Drive saturation of a stacked-nanosheet transistor with vertical access resistance

Statement

A transistor has N equal horizontal sheets connected in parallel between a source plug and a drain plug, both contacted at the level of the top sheet. Each sheet has linear conductance g. Between neighbouring levels the source metal and the drain metal have resistances r_S and r_D, with sum r = r_S + r_D. The linear conductance between the two top contacts is

G(N) = g sinh(Na) / [2 sinh(a/2) cosh((N − 1/2)a)],

where a > 0 is defined by 2 sinh(a/2) = √(gr).

G(N) rises strictly with N, by ever smaller steps, towards the finite limit

G(∞) = g/2 + √(g²/4 + g/r).

The smallest number of sheets that delivers at least a fraction f of this limit, with 0 < f < 1, is the smallest positive integer N that satisfies

N ≥ ln[(1 + f exp(a)) / (1 − f)] / (2a).

Premises and conventions

1. Levels are numbered n = 1, 2, …, N from top to bottom. D(n) and S(n) are the potentials of the drain and source metal at level n.

2. The top source contact is at zero potential, S(1) = 0, and the top drain contact is at D(1) = V. Metal above level 1 is not part of G(N).

3. The plugs are ohmic, g, r_S and r_D are positive, and r_S and r_D are the same between every pair of neighbouring levels.

4. Steady current passes between the plugs through the sheets alone. There is no gate current and no substrate current.

5. All sheets have the same differentiable current law F(S, D) at the fixed gate potential, with F = 0 whenever S = D. The resistance of a sheet's two end contacts is included in F.

6. G(N) is the derivative of the terminal current with respect to V at V = 0.

Proof

Step 1: linear sheets. Since F(x, x) = 0 for every x, the derivatives of F with respect to S and D at S = D = 0 add to zero. Calling the derivative with respect to D by the name g, the first-order current of sheet n is

g D(n) − g S(n) = g u(n), with u(n) = D(n) − S(n).

The shift of the source potential along the plug therefore leaves the coefficient g the same for every sheet in first order. All potentials and currents below are these first-order quantities.

Step 2: one ladder from two plugs. Let J(n) be the current that flows down the drain plug from level n to level n + 1. By premise 4, the same current must return up the source plug between these levels, because charge does not accumulate in the part below. Ohm's law gives

D(n) − D(n + 1) = r_D J(n),
S(n + 1) − S(n) = r_S J(n).

Adding the two equations gives

u(n) − u(n + 1) = r J(n), for 1 ≤ n ≤ N − 1.

Thus only the sum r enters the voltage across the sheets.

Step 3: the difference equation. Current conservation at drain level n reads

J(n − 1) − J(n) = g u(n), for 2 ≤ n ≤ N,

with J(N) = 0 because no sheet lies below level N. Define an auxiliary value u(N + 1) = u(N). The relation of step 2 then holds at n = N as well. Subtracting that relation at n from the one at n − 1 gives

u(n − 1) − 2u(n) + u(n + 1) = gr u(n), for 2 ≤ n ≤ N.

Step 4: the voltage profile. For any x,

cosh(x + a) + cosh(x − a) − 2 cosh x = 2(cosh a − 1) cosh x = 4 sinh²(a/2) cosh x.

By the definition of a, the last factor 4 sinh²(a/2) equals gr. Hence

u(n) = A cosh((N + 1/2 − n)a)

satisfies the difference equation. It also satisfies u(N + 1) = u(N), because cosh(−a/2) = cosh(a/2). Once u(N) is chosen, the difference equation fixes u(N − 1), u(N − 2) and so on up to u(1), so every solution has this form. The condition u(1) = V sets A, and

u(n) = V cosh((N + 1/2 − n)a) / cosh((N − 1/2)a).

For N = 1 this reduces to u(1) = V, as required.

Step 5: the total current. The terminal current is the sum of the sheet currents. With k = N + 1 − n,

I = g Σ u(n) = [gV / cosh((N − 1/2)a)] Σ cosh((k − 1/2)a),

where both sums run from 1 to N. The addition theorem for sinh gives

2 sinh(a/2) cosh((k − 1/2)a) = sinh(ka) − sinh((k − 1)a).

Summed over k, the right-hand side telescopes to sinh(Na). Therefore

Σ cosh((k − 1/2)a) = sinh(Na) / [2 sinh(a/2)],

and division of I by V gives the stated G(N).

Step 6: the gain from one more sheet. Put G(N + 1) − G(N) over a common denominator. The numerator contains

sinh((N + 1)a) cosh((N − 1/2)a) − sinh(Na) cosh((N + 1/2)a).

Writing each product as half a sum of two sinh terms cancels sinh((2N + 1/2)a) and leaves

[sinh(3a/2) + sinh(a/2)]/2 = sinh a cosh(a/2).

Since sinh a = 2 sinh(a/2) cosh(a/2), the gain is

G(N + 1) − G(N) = g cosh²(a/2) / [cosh((N − 1/2)a) cosh((N + 1/2)a)].

It is positive, and it falls as N grows because both factors of the denominator grow.

Step 7: the limit. Taking the growing exponentials out of sinh(Na) and cosh((N − 1/2)a) gives

G(N) = [g exp(a/2) / (2 sinh(a/2))] × [1 − exp(−2Na)] / [1 + exp(−(2N − 1)a)].

The last fraction tends to 1 as N → ∞. With exp(a/2) = sinh(a/2) + cosh(a/2),

G(∞) = g/2 + (g/2) coth(a/2).

Because coth²(a/2) = 1 + 1/sinh²(a/2) = 1 + 4/(gr), and coth(a/2) is positive, the second term equals √(g²/4 + g/r). This is the stated limit.

Step 8: the number of sheets for a chosen fraction. Let q = exp(−2Na). Step 7 gives

G(N)/G(∞) = (1 − q) / (1 + q exp(a)).

The condition G(N)/G(∞) ≥ f is equivalent to 1 − q ≥ f + f q exp(a), hence to

q ≤ (1 − f) / (1 + f exp(a)).

Taking the logarithm and dividing by −2a, which reverses the inequality, gives the stated bound on N. This completes the proof.

Numerical illustration

Consider a model of a three-sheet silicon transistor with tungsten contact plugs. Each sheet has an assumed linear conductance g = 0.2 mS, and the plug metal has an assumed resistivity ρ = 500 Ω nm. The results are therefore those of the model.

The vertical distance between sheets is p = 20 nm. Each plug has a horizontal cross-section of w = 40 nm by b = 10 nm. For uniform vertical current density, each plug contributes ρp/(wb) between levels, so

r = 2ρp/(wb) = 50 Ω,
gr = 0.0100,
a = 2 arsinh(√(gr)/2) = 0.09996.

From step 4, the second sheet receives 98.0 % of the voltage across the top sheet, and the third receives 97.1 %. The conductance of the three-sheet stack is

G(3) = 0.590 mS,

compared with 3g = 0.600 mS for plugs without resistance. The vertical access resistance thus removes 1.62 % of the linear drive.

The limit for an unbounded number of identical sheets is

G(∞) = 2.10 mS,

which equals 10.5 times the conductance of one sheet. The three-sheet stack reaches 28.1 % of it. A fourth sheet would add 0.915 g by step 6. For f = 0.9, the bound of step 8 is N ≥ 14.97, so 15 sheets are needed to reach that fraction of the saturated drive.

The number of sheets N is varied at fixed g = 0.2 mS and r = 50 Ω, with points for G(N) and a sloping line for Ng, the conductance with plugs without resistance. The points fall further and further below this line and level off towards G(∞). The vertical line marks the 15 sheets needed for f = 0.9.

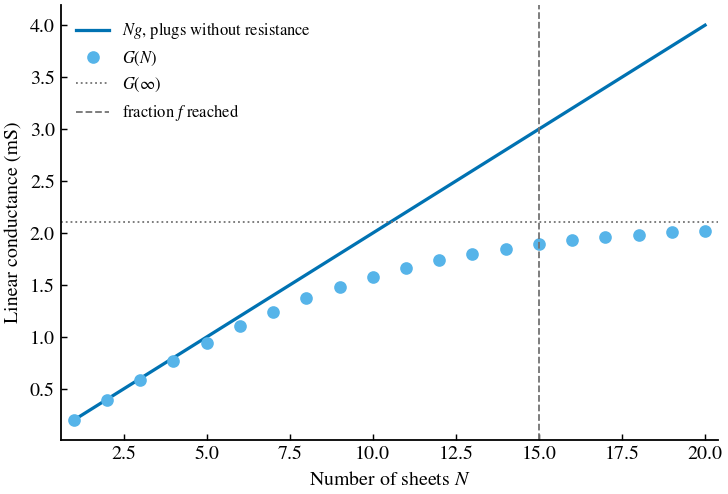

